\section*{Trailing edges of SiGe layers from silane and from dichlorosilane}

\paragraph{The statement.}
A Si$_{1-x}$Ge$_x$ layer grows in a steady state, with germanium fraction $x_0$ and growth rate $G_0$, in a stirred reactor of residence time $\tau$. At $t=0$ the germane feed is shut off, while the silicon precursor continues to flow. Let $z$ be the thickness grown since that moment, so that $z$ increases towards the free surface, and call the profile $x(z)$ for $z\ge 0$ the trailing edge. With the length
\begin{equation}\label{eq:L}
L=G_0\tau ,
\end{equation}
the two results to be derived for a dilute layer are
\begin{equation}\label{eq:silane}
x=x_0\,e^{-z/L}\qquad\text{(silane law)}
\end{equation}
and
\begin{equation}\label{eq:dcs}
x=x_0\left(1-\frac{z}{2L}\right),\quad 0\le z<2L\qquad\text{(dichlorosilane law).}
\end{equation}

\paragraph{On what is assumed.}
Write $p$ for the partial pressure of germane in the chamber and $n$ for the number of atoms per unit volume of the solid. The net incorporation fluxes of germanium and silicon, divided by $n$, are the partial growth rates $v_{\mathrm{Ge}}$ and $v_{\mathrm{Si}}$. Five premises fix the range of validity.
\begin{itemize}
\item[P1.] The gas is ideal and perfectly mixed in a volume $V$. The temperature $T$, the total pressure, the partial pressure of the silicon precursor and the volume flow $Q$, taken at chamber conditions, are constant. The germane supply stops abruptly at the chamber inlet, and the outflow is the one loss term kept in the germane balance.
\item[P2.] Growth is planar and $n$ is independent of $x$. The partial growth rates follow the gas without delay, the surface stores no excess germanium, and buried atoms do not move.
\item[P3.] Germanium is incorporated at a rate of first order in germane, $v_{\mathrm{Ge}}=\kappa p$, with a constant $\kappa$.
\item[P4.] Silicon is incorporated either at a constant rate, $v_{\mathrm{Si}}=s$ (silane law), or at a rate proportional to the germanium fraction being deposited, $v_{\mathrm{Si}}=gx$ (dichlorosilane law). The positive constants $s$ and $g$ contain the dependence on temperature and on the pressure of the silicon precursor.
\item[P5.] The layer is dilute, $x_0\ll 1$: the leading order in $x_0$ is kept at fixed $G_0$ and fixed $x/x_0$.
\end{itemize}
The two rules in P4 define two model chemistries, and the names of the two laws refer to these models throughout.

\paragraph{On ``stirred'': why the germane outlasts its feed.}
The chamber holds $pV/(k_BT)$ germane molecules, where $k_B$ is the Boltzmann constant. Perfect mixing gives the outflow the composition of the chamber, so $pQ/(k_BT)$ molecules leave per unit time. For $t>0$ none enter, and the balance is
\begin{equation}\label{eq:balance}
\frac{V}{k_BT}\frac{dp}{dt}=-\frac{Q}{k_BT}\,p .
\end{equation}
With the residence time defined as $\tau=V/Q$, and with the steady pressure $p_0$ as initial value, the solution is
\begin{equation}\label{eq:p}
p(t)=p_0\,e^{-t/\tau}.
\end{equation}
Nothing in this step refers to the silicon chemistry, so the same decay drives both edges.

The uptake by a growing surface of area $A$ can be restored without changing this form. By P3 it removes $nA\kappa p$ molecules per unit time, which is again linear in $p$. Subtracting it on the right of \eqref{eq:balance} gives an exponential with the time constant $\tau'$, where
\begin{equation}
\frac{1}{\tau'}=\frac{1}{\tau}+\frac{nA\kappa k_BT}{V}.
\end{equation}
With that term included, every formula below holds with $\tau'$ in place of $\tau$.

\paragraph{On ``$G$ proportional to $p/x$''.}
By P2 every incorporated atom adds the same volume, so the partial rates add to the growth rate, and the germanium fraction of the material being deposited is the share of germanium in that sum:
\begin{equation}\label{eq:Gx}
G=v_{\mathrm{Ge}}+v_{\mathrm{Si}},\qquad v_{\mathrm{Ge}}=xG,\qquad v_{\mathrm{Si}}=(1-x)G .
\end{equation}
The middle relation and P3 give $G=\kappa p/x$. This proportionality therefore restates first-order germanium incorporation, and it holds for the silane law as well as for the dichlorosilane law. Combined with \eqref{eq:p} it reads
\begin{equation}\label{eq:product}
x(t)\,G(t)=x_0G_0\,e^{-t/\tau}.
\end{equation}
The gas prescribes the decay of the product $xG$. The silicon chemistry decides how that decay is divided between the two factors.

\paragraph{On where the square root comes from.}
The ratio of the last two relations in \eqref{eq:Gx} is $x/(1-x)=v_{\mathrm{Ge}}/v_{\mathrm{Si}}$, and the last one alone gives $G=v_{\mathrm{Si}}/(1-x)$. Inserting P3 and the silane law yields
\begin{equation}\label{eq:lawS}
\frac{x}{1-x}=\frac{\kappa p}{s},\qquad G=\frac{s}{1-x}.
\end{equation}
With the dichlorosilane law the denominator $v_{\mathrm{Si}}=gx$ brings a second factor of $x$ to the left side:
\begin{equation}\label{eq:lawD}
\frac{x^2}{1-x}=\frac{\kappa p}{g},\qquad G=\frac{gx}{1-x}.
\end{equation}
In both composition laws the left side rises monotonically from zero to infinity as $x$ goes from $0$ to $1$, so each pressure determines one composition. Under P5 the factor $1-x$ is replaced by $1$. The silane law then gives $x=\kappa p/s$ and $G=s$: the composition is linear in $p$ and the rate is constant. The dichlorosilane law gives $x=\sqrt{\kappa p/g}$ and $G=\sqrt{\kappa gp}$: composition and rate both vary as $\sqrt{p}$.

\paragraph{On turning time into depth: the exponential edge.}
Since buried atoms do not move, the composition deposited at time $t$ stays at the position that the surface had at that time,
\begin{equation}\label{eq:z}
z(t)=\int_0^t G(t')\,dt' .
\end{equation}
The rate is positive at every finite time, so $z(t)$ is strictly increasing and $t$ can be eliminated between $x(t)$ and $z(t)$. For the dilute silane law the whole decay in \eqref{eq:product} is carried by the composition:
\begin{equation}\label{eq:timeS}
x=x_0\,e^{-t/\tau},\qquad G=G_0,\qquad z=G_0t .
\end{equation}
Substituting $t=z/G_0$ in the first relation gives \eqref{eq:silane}. The decay length $L$ is the thickness grown in one residence time.

\paragraph{On the straight edge and its factor of two.}
For the dilute dichlorosilane law, taking the square root of \eqref{eq:p} halves the exponent, and the two factors in \eqref{eq:product} share the decay equally:
\begin{equation}\label{eq:timeD}
x=x_0\,e^{-t/(2\tau)},\qquad G=G_0\,e^{-t/(2\tau)} .
\end{equation}
The integral \eqref{eq:z} now has a decaying integrand and equals
\begin{equation}\label{eq:zD}
z=G_0\int_0^t e^{-t'/(2\tau)}\,dt'=2L\left(1-e^{-t/(2\tau)}\right).
\end{equation}
The exponential in the bracket is $x/x_0$ by \eqref{eq:timeD}. Hence $z=2L(1-x/x_0)$, which is \eqref{eq:dcs}. The chain rule shows why the profile is straight:
\begin{equation}
\frac{dx}{dz}=\frac{dx/dt}{G}=\frac{-x/(2\tau)}{G_0\,x/x_0}=-\frac{x_0}{2L}.
\end{equation}
The composition falls more and more slowly in time, but the surface advances more slowly in the same proportion, and $x$ cancels from the quotient. The factor $2$ is the reciprocal of the exponent in $x\propto p^{1/2}$.

\paragraph{On the end point $z=2L$.}
By \eqref{eq:zD} the thickness approaches $2L$ as $t\to\infty$ and stays below it at every finite time. The negative values that the straight line would give beyond $2L$ thus belong to no deposited material. In this model the silicon rate $gx$ vanishes together with the germanium fraction, and growth stalls at the end of the edge.

Let $f=x/x_0$ denote the remaining fraction of the initial composition, and let the subscripts S and D mark the silane and dichlorosilane laws. From \eqref{eq:timeS}, \eqref{eq:timeD} and \eqref{eq:zD}, a level $f$ is reached at the thicknesses and times
\begin{equation}\label{eq:levels}
\begin{aligned}
z_{\mathrm S}&=L\ln\frac1f, &\qquad t_{\mathrm S}&=\tau\ln\frac1f,\\
z_{\mathrm D}&=2L(1-f), &\qquad t_{\mathrm D}&=2\tau\ln\frac1f .
\end{aligned}
\end{equation}
The edge of finite thickness takes twice as long as the exponential edge to reach any given level.

\paragraph{On how much germanium the edge contains.}
The number of germanium atoms per unit area deposited after the shut-off follows from $dz=G\,dt$ and \eqref{eq:product}:
\begin{equation}\label{eq:dose}
N=n\int x\,dz=n\int_0^\infty xG\,dt=n\,x_0L .
\end{equation}
Neither P4 nor P5 was used in this step. At equal $x_0$, $G_0$ and $\tau$ the two edges therefore contain the same amount of germanium. The profiles confirm it: the area under \eqref{eq:silane} is $x_0L$, and \eqref{eq:dcs} bounds a triangle of height $x_0$ and base $2L$. They differ in where the germanium lies. Its mean position, $\bar z=\int zx\,dz\big/\int x\,dz$, is
\begin{equation}
\bar z_{\mathrm S}=\frac1L\int_0^\infty z\,e^{-z/L}\,dz=L,\qquad
\bar z_{\mathrm D}=\frac1L\int_0^{2L}z\left(1-\frac{z}{2L}\right)dz=\frac{2L}{3}.
\end{equation}

\paragraph{On which edge is sharper.}
Compare the edges at equal $x_0$ and $L$. The exponential starts with the slope $-x_0/L$, twice as steep as the straight line, but it never reaches zero. To locate the crossing, put $\zeta=z/L$ and consider the difference of the normalised profiles,
\begin{equation}
\Delta(\zeta)=e^{-\zeta}-1+\frac{\zeta}{2}.
\end{equation}
It has $\Delta(0)=0$, $\Delta'(0)=-1/2$, $\Delta''>0$ and $\Delta(2)=e^{-2}>0$. A strictly convex function has at most two zeros, so there is one crossing between $0$ and $2$. Solving $\Delta=0$ places it at $\zeta_c=1.59$, where the remaining fraction is $f_c=0.203$. Levels above $f_c$ are reached in a smaller thickness under the silane law, and levels below $f_c$ in a smaller thickness under the dichlorosilane law.

Compared at equal $x_0$ and $L$, the exponential edge lies below the straight edge up to $\zeta_c=1.59$ and above it from there on, as the plot of the two dilute profiles $f=x/x_0$ against $\zeta$ shows. The straight edge ends at $\zeta=2$, where the exponential still has $f=0.135$ and continues as a tail. Beyond that point the dichlorosilane curve is drawn at zero, since growth has stalled and no material is deposited there.

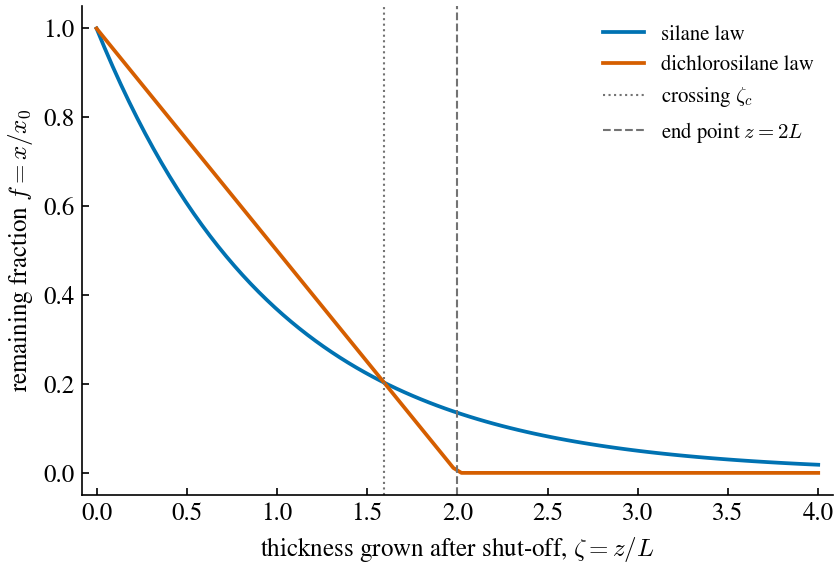

A comparison of widths therefore needs a stated convention. Define the width $w$ as the thickness between $f=9/10$ and $f=1/10$. Then \eqref{eq:levels} gives
\begin{equation}\label{eq:width}
w_{\mathrm S}=L\ln 9,\qquad w_{\mathrm D}=\frac85\,L,\qquad
\frac{w_{\mathrm S}}{w_{\mathrm D}}=1.37.
\end{equation}
Both widths are proportional to $G_0V/Q$, and their ratio is independent of the reactor.

\paragraph{On what ``dilute'' leaves out.}
The profiles can be found without P5. By P3 and \eqref{eq:p}, $dv_{\mathrm{Ge}}/dt=-v_{\mathrm{Ge}}/\tau=-xG/\tau$. Division by $dz/dt=G$ removes the time and leaves $dv_{\mathrm{Ge}}/dz=-x/\tau$. When $v_{\mathrm{Ge}}$ is known as an increasing function of the composition, separation of variables gives
\begin{equation}\label{eq:master}
z(x)=\tau\int_x^{x_0}\frac{1}{y}\,\frac{dv_{\mathrm{Ge}}}{dy}\,dy ,
\end{equation}
where $y$ runs over the compositions passed through. From \eqref{eq:lawS} and \eqref{eq:lawD}, $v_{\mathrm{Ge}}$ is $sy/(1-y)$ for the silane law and $gy^2/(1-y)$ for the dichlorosilane law. The respective integrands are
\begin{equation}
\frac{s}{y(1-y)^2}=s\left[\frac1y+\frac{2-y}{(1-y)^2}\right]
\qquad\text{and}\qquad
g\,\frac{2-y}{(1-y)^2}.
\end{equation}
Since $(2-y)/(1-y)^2=1/(1-y)+1/(1-y)^2$, both contain the integral
\begin{equation}
B(x)=\int_x^{x_0}\frac{2-y}{(1-y)^2}\,dy
=\ln\frac{1-x}{1-x_0}+\frac{1}{1-x_0}-\frac{1}{1-x}.
\end{equation}
The initial state fixes the constants as $s=(1-x_0)G_0$ and $g=(1-x_0)G_0/x_0$, so that
\begin{equation}\label{eq:full}
z_{\mathrm S}=L(1-x_0)\left[\ln\frac{x_0}{x}+B(x)\right],\qquad
z_{\mathrm D}=L\,\frac{1-x_0}{x_0}\,B(x).
\end{equation}
As $x\to0$ the logarithm makes $z_{\mathrm S}$ diverge, while $z_{\mathrm D}$ tends to the finite value
\begin{equation}
z_{\mathrm{end}}=L\left[1-\frac{1-x_0}{x_0}\ln(1-x_0)\right].
\end{equation}
The distinction between an unending tail and an edge of finite thickness thus holds for every $0<x_0<1$.

For small $x_0$, the series of the logarithm and the geometric series give $B=2(x_0-x)+\tfrac32(x_0^2-x^2)+O(x_0^3)$. Setting $x=fx_0$ in \eqref{eq:full} and collecting powers of $x_0$ at fixed $f$ yields
\begin{equation}
\begin{aligned}
\frac{z_{\mathrm S}}{L}&=\ln\frac1f+x_0\left[2(1-f)-\ln\frac1f\right]+O(x_0^2),\\
\frac{z_{\mathrm D}}{L}&=2(1-f)+\frac{x_0}{2}\,(1-f)(3f-1)+O(x_0^2).
\end{aligned}
\end{equation}
The leading terms reproduce \eqref{eq:levels}, and the terms proportional to $x_0$ are the first corrections that P5 drops.

\paragraph{On growth that continues without germanium.}
The two rules of P4 are the limiting cases of $v_{\mathrm{Si}}=s+gx$. For this combined rule $v_{\mathrm{Ge}}=(s+gx)\,x/(1-x)$, which is the sum of the two functions used above. Let $b=s/(s+gx_0)$ be the share of the constant term in the initial silicon rate. The initial state now requires $s=b(1-x_0)G_0$ and $g=(1-b)(1-x_0)G_0/x_0$. Because \eqref{eq:master} is linear in $v_{\mathrm{Ge}}$, the thicknesses add with the same weights, $z=b\,z_{\mathrm S}+(1-b)\,z_{\mathrm D}$. In the dilute limit this is
\begin{equation}
z=L\left[b\ln\frac1f+2(1-b)(1-f)\right].
\end{equation}
The exponential edge is the case $b=1$ and the straight edge is the case $b=0$. For any $b>0$ the second term tends to a constant as $f\to0$ while the first grows without bound, so the edge ends in an exponential tail of decay length $bL$. Within this family, a finite end point requires a silicon rate that vanishes with $x$.

\paragraph{A numerical illustration.}
Take a large low-flow reactor fed with silane, with $\tau=V/Q=10$~s. The model layer has an assumed germanium fraction $x_0=0.05$ and an assumed growth rate $G_0=0.5$~nm/s, and all the following values belong to this model. Equation \eqref{eq:L} gives the decay length $L=5$~nm. By \eqref{eq:levels} the germanium fraction falls to one half of $x_0$ after $3.47$~nm. It falls to one tenth after $11.5$~nm, which takes $23.0$~s. The width \eqref{eq:width} is $w_{\mathrm S}=11.0$~nm, and by \eqref{eq:dose} the edge holds as much germanium as a pure layer of the same atomic density and of thickness $x_0L=0.250$~nm. Without the dilute premise, \eqref{eq:full} puts the level of one tenth at $11.4$~nm, which is $1.1$\,\% below the dilute value.

A layer obeying the dichlorosilane law with the same $x_0$, $G_0$ and $\tau$ would reach one half of $x_0$ in a greater thickness, $5$~nm, and one tenth in a smaller thickness, $9$~nm, the latter after $46.1$~s. Its straight edge would have the width $w_{\mathrm D}=8$~nm, cross the exponential at $7.97$~nm and end at $2L=10$~nm. At that thickness the silane-law layer still has $x=x_0e^{-2}=0.00677$, and the share $e^{-2}$ of the germanium in its edge, or $13.5$\,\%, has yet to be deposited.